# Crest and trough: a two-site model of the Wagner solution

**Aim.** I want the secondary current distribution on a copper cathode with profile $y=A\cos qx$, reduced to two surface sites and one decaying mode.

**Premises and conventions.** The electrolyte lies above the profile. It has constant conductivity $\kappa$ and uniform composition, so its potential $\phi$ obeys Laplace's equation. The metal is an equipotential. The counter electrode is so far away that the current density there is uniform. I call it $i_{\rm avg}$; by charge conservation it is also the mean current per projected area of the cathode. I count the deposition current density $i$ and the cathodic overpotential $\eta$ as positive. Current enters the cathode, so $i=\kappa\,\partial\phi/\partial n$ with $n$ pointing into the electrolyte, and the potential just outside the metal is $\phi_s=\text{const}+\eta(i)$.

I linearise the kinetics about $i_{\rm avg}$ and define

$$\mathrm{Wa}=q\kappa\left.\frac{d\eta}{di}\right|_{i_{\rm avg}},\qquad a=qA,\qquad j=\frac{i}{i_{\rm avg}},\qquad \Phi=\frac{q\kappa\phi}{i_{\rm avg}}.$$

With the zero of $\Phi$ at the surface value for $j=1$, the kinetic condition is $\Phi_s=\mathrm{Wa}\,(j-1)$.

## The model

I keep a constant, the uniform field and one mode:

$$\Phi=C+qy-u\,e^{-qy}\cos qx .$$

This satisfies Laplace's equation for any $C$ and $u$. Two unknowns need two conditions, so I impose the kinetics at the crest $(x=0,\ y=A)$ and at the trough $(x=\pi/q,\ y=-A)$. The surface normal is along $y$ at both sites, hence

$$j_c=1+u\,e^{-a},\qquad j_t=1-u\,e^{a}.$$

The two kinetic conditions read

$$C+a-u\,e^{-a}=\mathrm{Wa}\,u\,e^{-a},\qquad C-a+u\,e^{a}=-\mathrm{Wa}\,u\,e^{a}.$$

Subtracting the second from the first gives $2a=2(1+\mathrm{Wa})\,u\cosh a$. Therefore

$$u=\frac{a}{(1+\mathrm{Wa})\cosh a},\qquad C=-a\tanh a .$$

Half the difference between the sites is $u\cosh a$, so the hyperbolic cosine cancels:

$$\boxed{\frac{j_c-j_t}{2}=\frac{qA}{1+\mathrm{Wa}}}$$

Within the two-site model with linear kinetics, this needs no expansion in $qA$.

## Comparison with the general statement

For the whole profile I take $qA\ll1$ and keep first order in $A$. The normal derivative then reduces to $\partial/\partial y$, and $C$ drops out because it is of second order. The kinetic condition becomes

$$(a-u)\cos qx=\mathrm{Wa}\,u\cos qx ,$$

which holds at every $x$ if $u=a/(1+\mathrm{Wa})$. This is the Wagner solution:

$$i(x)=i_{\rm avg}\left[1+\frac{qA\cos qx}{1+\mathrm{Wa}}\right].$$

Its half difference between crest and trough equals the boxed result. The site values differ by a common shift, since the model gives

$$\frac{j_c+j_t}{2}=1-\frac{a\tanh a}{1+\mathrm{Wa}},$$

and the shift is of second order in $a$.

## Tafel kinetics

For $\eta=(RT/\alpha F)\ln(i/i_0)$, with the same $i_0$ and cathodic transfer coefficient $\alpha$ everywhere, $d\eta/di=RT/(\alpha F i)$ and

$$\mathrm{Wa}=\frac{q\kappa RT}{\alpha F\,i_{\rm avg}} .$$

I measure throwing power by $1+\mathrm{Wa}$, the factor by which polarisation reduces the primary variation $qA$. At fixed $q$, $\kappa$, $T$ and $\alpha$ it falls as $i_{\rm avg}$ rises.

## Numbers for an acid copper model bath

The roughness has wavelength 100 µm and amplitude 2 µm, so $qA=$ 0.126. The temperature is 298 K. I assume $\kappa=$ 0.5 S/cm and $\alpha=$ 0.5.

| Quantity | Low current | High current |
|---|---:|---:|
| $i_{\rm avg}$ (mA/cm²) | 10 | 100 |
| $\mathrm{Wa}$ | 1610 | 161 |
| $j_c-1$, model | 6.81 × 10⁻⁵ | 6.77 × 10⁻⁴ |
| $j_t-1$, model | −8.76 × 10⁻⁵ | −8.71 × 10⁻⁴ |
| Half difference, $qA/(1+\mathrm{Wa})$ | 7.78 × 10⁻⁵ | 7.74 × 10⁻⁴ |

To check the linearisation, I put the full logarithm into the same two sites:

$$2a-2u\cosh a=\mathrm{Wa}\,\ln\frac{1+u\,e^{-a}}{1-u\,e^{a}} .$$

Solving this for $u$ numerically gives half differences that are 0.999990 and 0.999904 times the linear ones at the low and high current.

Going from the low to the high current multiplies the half difference by 9.94. Even at the high current, polarisation leaves a fraction 0.00616 of the primary variation. The wavelength at which $\mathrm{Wa}=1$ is

$$\lambda_1=\frac{2\pi\kappa RT}{\alpha F\,i_{\rm avg}},$$

which is 16.1 cm at the low current and 1.61 cm at the high current. Both exceed the roughness wavelength, so in this model bath the kinetics, rather than the electrolyte resistance, dominate the distribution over the roughness.

The wavelength $\lambda$ of the profile is varied in the plot, from the 100 µm of the roughness upwards, and the curves give the fraction $1/(1+\mathrm{Wa})$ of the primary variation that remains at the low and the high current, with $\kappa=$ 0.5 S/cm, $\alpha=$ 0.5 and $T=$ 298 K held fixed. At short wavelengths the fraction grows in proportion to $\lambda$; it passes 1/2 at $\lambda_1$ and then levels off towards 1, where the electrolyte resistance sets the distribution. The high-current curve makes this crossover at the shorter wavelength.

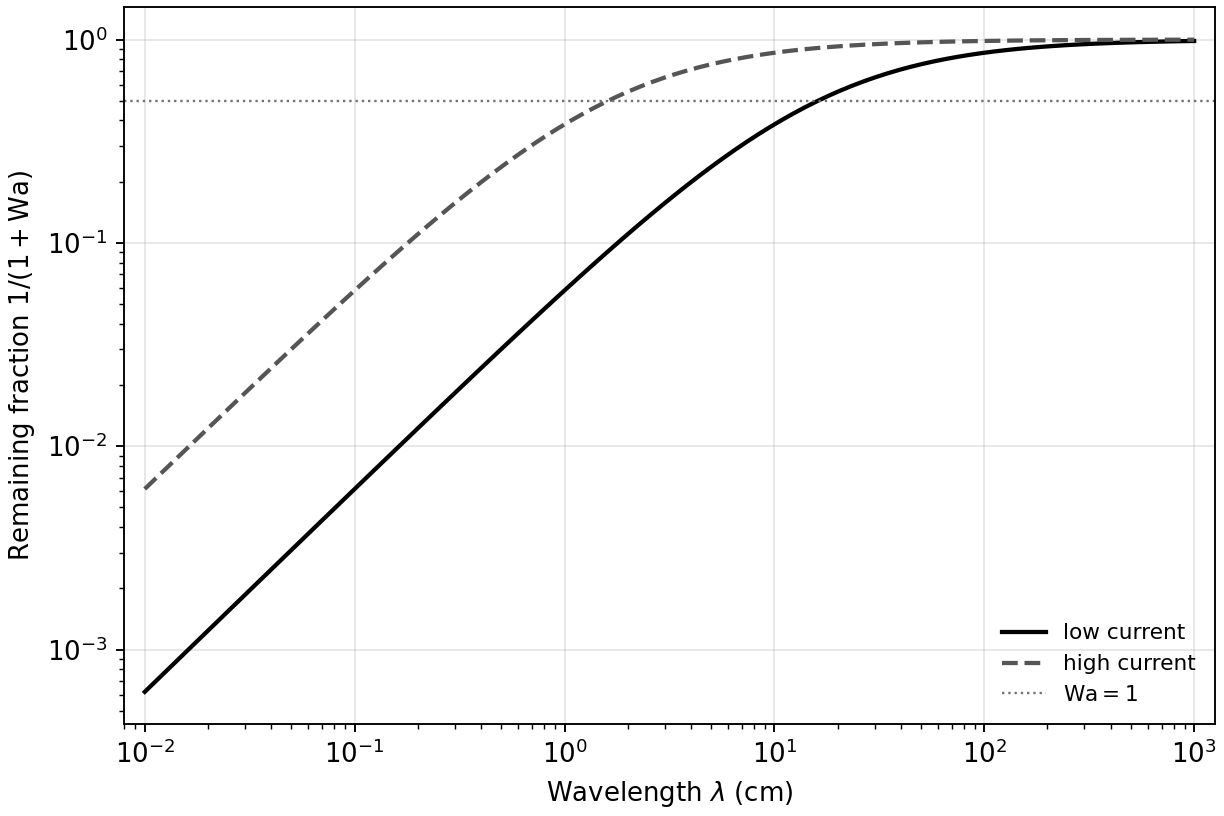

